# Photodiode thickness: bandwidth optimum and bandwidth-efficiency ceiling

## 1. Premises and conventions

**Layer.** The absorber fills $0<x<W$, with area $A$, permittivity $\varepsilon$ and absorption coefficient $\alpha$. It is fully depleted and its field is uniform.

**Light.** It enters along the normal at $x=0$ and crosses the layer once. Entrance reflection, absorption outside the layer and the optical travel time are set to zero. Light that reaches $x=W$ is lost.

**Carriers.** Each absorbed photon creates one electron-hole pair. Electrons and holes drift to opposite edges at the same constant speed $v$. There is no diffusion, recombination or multiplication, and the photocarriers do not change the field.

**Circuit.** The diode is a current source in parallel with a capacitance $C$ and a resistance $R$. Fringing and pad capacitance are zero, so $C=\varepsilon A/W$. Series resistance is zero, so $R$ is the load.

**Bandwidth.** $f$ is ordinary frequency and $\omega=2\pi f$. The bandwidth is the lowest frequency at which the signal power in $R$ is half its low-frequency value.

**Efficiency.** $\eta$ is the number of collected pairs per incident photon.

Dimensionless variables:

$$a=\alpha W,\qquad p=\frac{vt}{W},\qquad \theta=\frac{\omega W}{v}.$$

## 2. Current pulse after a flash

Let a very short flash arrive at $t=0$. By the Shockley–Ramo theorem for parallel electrodes a distance $W$ apart, a charge $q$ moving at speed $v$ along the normal drives a current $qv/W$.

A pair created at $x=\xi W$ has one carrier with a path $\xi W$ and one with a path $(1-\xi)W$. Opposite charges moving in opposite directions give currents of the same sign. With the unit step $\Theta$,

$$i(t)=\frac{qv}{W}\left[\Theta(\xi-p)+\Theta(1-\xi-p)\right].$$

The integral over time is $q[\xi+(1-\xi)]=q$: each pair delivers one elementary charge.

The Beer–Lambert law gives the normalised distribution of creation depths,

$$g(\xi)=\frac{a\,e^{-a\xi}}{1-e^{-a}},\qquad 0<\xi<1.$$

The mean current per pair, in units of $qv/W$, is for $0<p<1$

$$h_a(p)=\int_p^1 g\,d\xi+\int_0^{1-p}g\,d\xi
=\frac{e^{-ap}-e^{-a}+1-e^{-a(1-p)}}{1-e^{-a}}.$$

Split off $1$, and take the factor $e^{-a/2}$ out of the remaining numerator and the denominator:

$$h_a(p)=1+\frac{e^{-ap}-e^{-a(1-p)}}{1-e^{-a}}
=1+\frac{\sinh[a(\tfrac12-p)]}{\sinh(a/2)}.$$

Weak absorption, $a\to0$, means uniform generation. The pulse becomes a triangle, $h_0(p)=2(1-p)$.

## 3. Transit-time response

The normalised response to sinusoidally modulated light is the Fourier transform of the pulse:

$$H_a(\theta)=\int_0^1 h_a(p)\,e^{-i\theta p}\,dp,\qquad H_a(0)=1.$$

Put $p=\tfrac12+y$. Then $h_a=1-\sinh(ay)/\sinh(a/2)$, an even part plus an odd part. The even part picks out the cosine and the odd part the sine:

$$H_a=e^{-i\theta/2}(S+iQ_a),\qquad S=\frac{\sin(\theta/2)}{\theta/2},$$

$$Q_a=2\int_0^{1/2}\frac{\sinh(ay)}{\sinh(a/2)}\sin(\theta y)\,dy .$$

The integrand $\sinh(ay)\sin(\theta y)$ has the antiderivative

$$\frac{a\cosh(ay)\sin(\theta y)-\theta\sinh(ay)\cos(\theta y)}{a^2+\theta^2}.$$

It vanishes at $y=0$, so

$$Q_a=\frac{2\left[a\coth(a/2)\sin(\theta/2)-\theta\cos(\theta/2)\right]}{a^2+\theta^2}.$$

Since $S$ and $Q_a$ are real, $|H_a|^2=S^2+Q_a^2$.

### Uniform generation

For $a\to0$ the ratio of hyperbolic sines becomes $2y$. With $z=\theta/2$,

$$S=\frac{\sin z}{z}=j_0(z),\qquad Q_0=\frac{\sin z-z\cos z}{z^2}=j_1(z),$$

where $j_n$ are spherical Bessel functions. They obey $j_0'=-j_1$ and $j_1'=j_0-2j_1/z$. Therefore

$$\frac{d}{dz}\left(j_0^2+j_1^2\right)=-2j_0j_1+2j_1j_0-\frac{4j_1^2}{z}=-\frac{4j_1^2}{z}\le0 .$$

The power response falls from 1 towards 0 and crosses one half once. Call the crossing $\theta=\kappa$:

$$j_0^2(\kappa/2)+j_1^2(\kappa/2)=\tfrac12 .$$

The numerical root is $\kappa=$ 3.48, or 3.5 to two figures. From $\theta=2\pi fW/v$,

$$f_t=\frac{\kappa v}{2\pi W}.$$

### Absorption that is not weak

The ceiling in Section 7 needs to know how the crossing moves when $a>0$. Let $r=\sinh(ay)/\sinh(a/2)$ with $0<y<\tfrac12$. Then

$$\frac{\partial\ln r}{\partial a}=y\coth(ay)-\tfrac12\coth(a/2)=\frac{F(ay)-F(a/2)}{a},\qquad F(z)=z\coth z .$$

The function $F$ increases for $z>0$, because

$$F'(z)=\frac{\sinh 2z-2z}{2\sinh^2 z}>0 .$$

Since $ay<a/2$, $r$ falls as $a$ grows. For $0<\theta<2\pi$ the factor $\sin(\theta y)$ is positive throughout the integral, so $Q_a$ is positive and also falls as $a$ grows. Hence, for $a>0$ and $0<\theta<2\pi$,

$$S^2<|H_a|^2<|H_0|^2 .$$

Let $\kappa_a$ be the first half-power point of $|H_a|^2$. The upper bound gives $\kappa_a<\kappa$. The lower bound places $\kappa_a$ above the half-power point of $S^2$, which is $\theta=$ 2.78. Thus $\kappa_a$ lies between 2.78 and 3.48 for every absorption strength.

**Design premise.** Sections 5 and 6 use the uniform-generation value $\kappa$ at every thickness. This makes $f_t$ proportional to $1/W$.

## 4. RC response

The source current divides between $C$ and $R$. The fraction through $R$ is

$$\frac{1/R}{1/R+i\omega C}=\frac{1}{1+i\omega RC},$$

so the power factor is $1/[1+(\omega RC)^2]$. It equals one half at $\omega RC=1$. With $C=\varepsilon A/W$,

$$f_{RC}=\frac{1}{2\pi RC}=\frac{W}{2\pi R\varepsilon A}.$$

A thicker layer lowers $f_t$ and raises $f_{RC}$.

## 5. Combining the two limits

The power response of the whole device is the product of the two power factors. For a closed formula, replace each factor by a Gaussian that has the same half-power frequency:

$$2^{-(f/f_t)^2}\;2^{-(f/f_{RC})^2}=2^{-f^2\left(1/f_t^2+1/f_{RC}^2\right)} .$$

This product is one half when the exponent is $-1$, which gives the quadrature rule

$$\frac1{f^2}=\frac1{f_t^2}+\frac1{f_{RC}^2}.$$

The optimum below rests on this replacement. The ceiling in Section 7 will be proved for the unreplaced product as well.

## 6. Thickness of greatest bandwidth

Hold $v,\varepsilon,R,A$ fixed and insert both limits:

$$\frac{1}{4\pi^2f^2}=\frac{W^2}{\kappa^2v^2}+\frac{(R\varepsilon A)^2}{W^2}.$$

The derivative of the right side with respect to $W$ is

$$\frac{2W}{\kappa^2v^2}-\frac{2(R\varepsilon A)^2}{W^3}.$$

It vanishes when $W^4=(\kappa vR\varepsilon A)^2$. The single positive root is

$$\boxed{W_{\rm opt}=\sqrt{\kappa v\varepsilon RA}}$$

The second derivative,

$$\frac{2}{\kappa^2v^2}+\frac{6(R\varepsilon A)^2}{W^4},$$

is positive for all $W>0$. The root is therefore the minimum of $1/f^2$ and the maximum of $f$.

The ratio of the two limits is

$$\frac{f_{RC}}{f_t}=\frac{W^2}{\kappa vR\varepsilon A}=\left(\frac{W}{W_{\rm opt}}\right)^2 ,$$

so they are equal at the optimum. There $1/f^2=2/f_t^2$, and

$$f_{\max}=\frac{f_t}{\sqrt2}=\frac{\kappa v}{2\pi\sqrt2\,W_{\rm opt}} .$$

Substitution of $W_{\rm opt}$ gives

$$\boxed{f_{\max}=\frac1{2\pi}\sqrt{\frac{\kappa v}{2\varepsilon RA}}}$$

With $\kappa$ rounded to two figures these results read

$$W_{\rm opt}=\sqrt{3.5\,v\varepsilon RA},\qquad f_{\max}=\frac1{2\pi}\sqrt{\frac{3.5\,v}{2\varepsilon RA}} .$$

For a circular mesa of diameter $D$, $A=\pi D^2/4$. Then $W_{\rm opt}\propto D$ and $f_{\max}\propto1/D$: halving the diameter halves the best thickness and doubles the greatest bandwidth.

With $u=W/W_{\rm opt}$ the bandwidth at any thickness is

$$f=f_{\max}\sqrt{\frac{2}{u^2+u^{-2}}} .$$

This expression is unchanged by $u\to1/u$. A layer too thick by some factor and one too thin by the same factor have equal bandwidth, but the thicker one absorbs more light.

## 7. Ceiling on the bandwidth-efficiency product

In a single pass the transmitted fraction is $e^{-\alpha W}$. Every absorbed photon yields one collected pair, so

$$\eta=1-e^{-\alpha W}.$$

**Efficiency bound.** For $a>0$,

$$1-e^{-a}=\int_0^a e^{-s}\,ds<a ,$$

hence $\eta<\alpha W$.

**Bandwidth bound.** The full power response is

$$G(\theta)=\frac{|H_a(\theta)|^2}{1+(\omega RC)^2}.$$

At $\theta=\kappa$ the numerator is below $|H_0(\kappa)|^2=\tfrac12$ and the denominator exceeds 1. So $G(\kappa)<\tfrac12$, while $G(0)=1$. By continuity the first half-power point lies below $\kappa$, which means

$$f<\frac{\kappa v}{2\pi W}.$$

The quadrature rule obeys the same bound, since it gives $f<f_t$.

**Product.** Multiply the two bounds. The thickness cancels:

$$\boxed{\eta f<\frac{\kappa}{2\pi}\,\alpha v}\qquad \frac{\kappa}{2\pi}=0.55.$$

### When the ceiling is approached

The inequality is strict, so the ceiling is a limit and not an attained maximum. Approaching it requires weak absorption and a small RC contribution together:

$$\alpha W\ll1,\qquad f_{RC}\gg f_t\iff W\gg W_{\rm opt}.$$

Together these read $W_{\rm opt}\ll W\ll1/\alpha$. Thinning the layer at fixed $R$ and $A$ does not suffice, because $f_{RC}$ then falls to zero. For given $\alpha$, $v$ and $\varepsilon$, the product $RA$ must shrink so that

$$b=\alpha W_{\rm opt}\to0 .$$

To see that the ceiling can be approached, choose $W=\sqrt{W_{\rm opt}/\alpha}$. Then $a=\sqrt b$ and $f_t/f_{RC}=(W_{\rm opt}/W)^2=b=a^2$. The quadrature rule gives

$$\frac{\eta f}{\kappa\alpha v/(2\pi)}=\frac{1-e^{-a}}{a}\,\frac1{\sqrt{1+a^4}}\;\longrightarrow\;1\qquad(a\to0).$$

The full response has the same limit. For any $\theta_1<\kappa$, $|H_0|^2$ stays above one half on $0\le\theta\le\theta_1$ by a finite margin. On this interval $G$ tends uniformly to $|H_0|^2$, since the pulse tends to the triangle and the RC factor tends to 1. The half-power point therefore ends up above $\theta_1$. As it also stays below $\kappa$, it tends to $\kappa$.

## 8. Thickness of greatest product at fixed area

Now keep $R$ and $A$ fixed, use the quadrature rule and maximise $\eta f$ over $W$. With $b=\alpha W_{\rm opt}$ and $u=W/W_{\rm opt}$,

$$\eta f=\sqrt2\,f_{\max}\,\frac{1-e^{-bu}}{\sqrt{u^2+u^{-2}}} .$$

The logarithmic derivative is

$$\frac{d\ln(\eta f)}{du}=\frac{b}{e^{bu}-1}-\frac{u^4-1}{u(u^4+1)} .$$

Setting it to zero and multiplying by $u$ gives

$$\frac{bu}{e^{bu}-1}=\frac{u^4-1}{u^4+1}.$$

The left side falls from 1 to 0 as $u$ runs from 0 to infinity. The right side rises from $-1$ to 1. They meet once, at a point $u_*$. The left side is positive, so $u_*>1$.

The derivative is positive below $u_*$ and negative above it, so $u_*$ is the maximum. The layer with the best product is thicker than the layer with the best bandwidth: at $W_{\rm opt}$ the bandwidth is stationary while the efficiency still rises.

## 9. Numerical illustration: InGaAs mesa

The model device is an InGaAs mesa of diameter 20 µm, illuminated at 1550 nm and loaded with 50 Ω. Its material parameters are assumed:

- common drift speed $v=$ 6 × 10⁶ cm/s
- relative permittivity 14
- absorption coefficient at the stated wavelength $\alpha=$ 7000 cm⁻¹

All results below belong to this model.

**Bandwidth optimum.** The area is $A=\pi D^2/4=$ 314 µm². The formulas of Section 6 give:

| Quantity | Value |
|---|---|
| $W_{\rm opt}$ | 0.637 µm |
| $C=\varepsilon A/W_{\rm opt}$ | 61.1 fF |
| $f_t=f_{RC}$ | 52.1 GHz |
| $f_{\max}$ | 36.8 GHz |
| $\alpha W_{\rm opt}$ | 0.446 |
| $\eta$ | 0.360 |
| $\eta f_{\max}$ | 13.3 GHz |

**Ceiling.** The limit $\kappa\alpha v/(2\pi)$ is 23.2 GHz. The bandwidth-optimised layer reaches a fraction 0.570 of it.

**Product optimum.** The condition of Section 8 has the root $u_*=$ 1.54, so $W=$ 0.980 µm. The efficiency rises to 0.496, the bandwidth falls to 31.2 GHz, and the product becomes 15.5 GHz. This is a fraction 0.666 of the ceiling.

The maximisation of $\eta f$ over $W$ in Section 8 is illustrated by plotting the quadrature-rule bandwidth $f$ and the product $\eta f$ against thickness, with $D=$ 20 µm, $R=$ 50 Ω, $v=$ 6 × 10⁶ cm/s, relative permittivity 14 and $\alpha=$ 7000 cm⁻¹ held fixed. The product peaks in a thicker layer than the bandwidth does, where $f$ is already falling. Even at its peak it stays clearly below the ceiling.

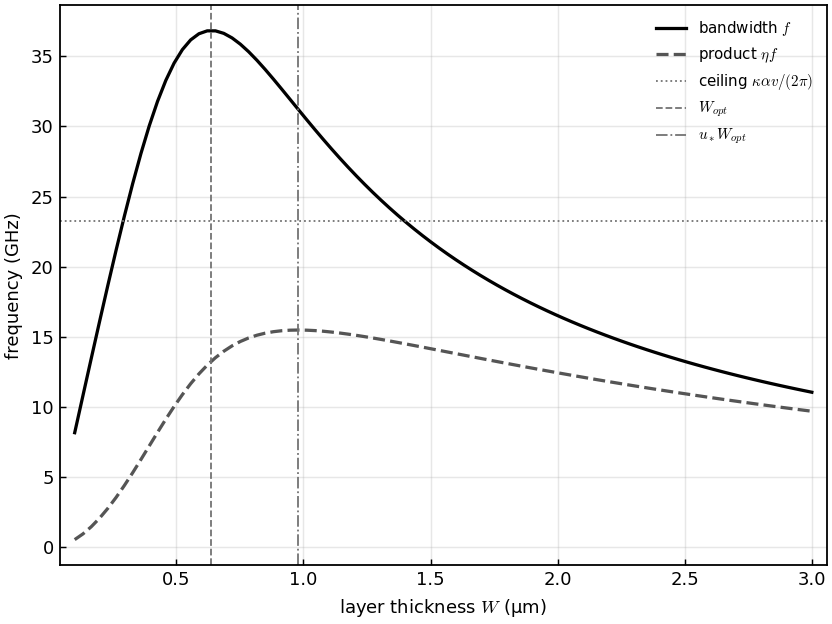

**Full response at $W_{\rm opt}$.** Solving $G(\theta)=\tfrac12$ with the Beer–Lambert profile and the RC factor gives a bandwidth of 35.3 GHz, below the quadrature value of 36.8 GHz. The corresponding product is 12.7 GHz, which also lies below the ceiling.